# Why the Wannier centre leaves the bond midpoint

The Su–Schrieffer–Heeger (SSH) chain has two equivalent sites per cell and alternating hoppings $t_1>t_2$. The Wannier centre of its lower band sits exactly at the middle of the strong bond. The Rice–Mele model chain drawn here adds site energies, $+\Delta$ on A and $-\Delta$ on B, with $\Delta=0.4$ eV, $t_1=1.0$ eV and $t_2=0.6$ eV. A lies at 0, B at $\tau=1.5$ Å, and the cell length is $a=3$ Å.

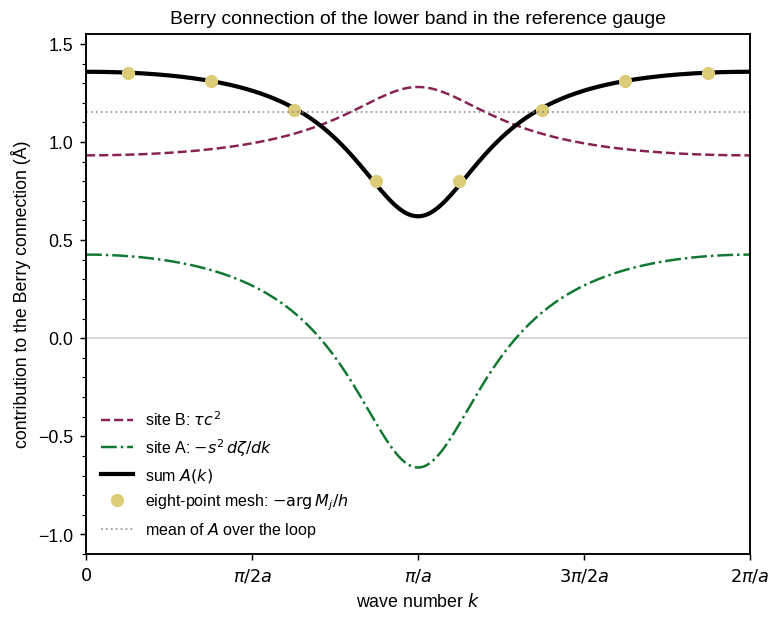

In both chains the centre is the mean of the black curve, $A=\tau c^2-s^2\,d\zeta/dk$. Here $s^2$ and $c^2$ are the band's weights on A and B, and $\zeta$ is the phase of $t_1+t_2e^{-ika}$. The yellow points estimate $A$ from overlaps $M_j$ of neighbouring states, a step $h$ apart.

**What carries over.** The phase $\zeta$ contains only hoppings. The green curve therefore changes sign at the same two $k$ in both chains, and there the black curve meets the dashed one. Since $t_1>t_2$, $\zeta$ returns to its starting value without winding, so $d\zeta/dk$ integrates to zero.

**What changes.** In the SSH chain $s^2=c^2=\tfrac12$ at every $k$. The dashed curve would be flat at 0.75 Å, and the green one would run from $+0.56$ Å at the edges to $-2.25$ Å at $\pi/a$, with zero net area. The mean is then 0.75 Å for any $t_2<t_1$.

With $\Delta$ switched on, the weights depend on $k$. Divide the dashed peak by $\tau$: B holds about 85% of the state at $\pi/a$, leaving A 15% instead of 50%. At the edges A still keeps 38%. The green trough thus shrinks to about 0.3 of its SSH depth, the shoulders only to about 0.76 of their height, and the cancellation fails.

Averaging the dashed curve gives about 1.04 Å. The remaining step up to the dotted line is the green curve's uncancelled area, divided by the length of the loop. Unequal sites thus move the centre towards B twice: through B's larger weight, and through the lost cancellation on A.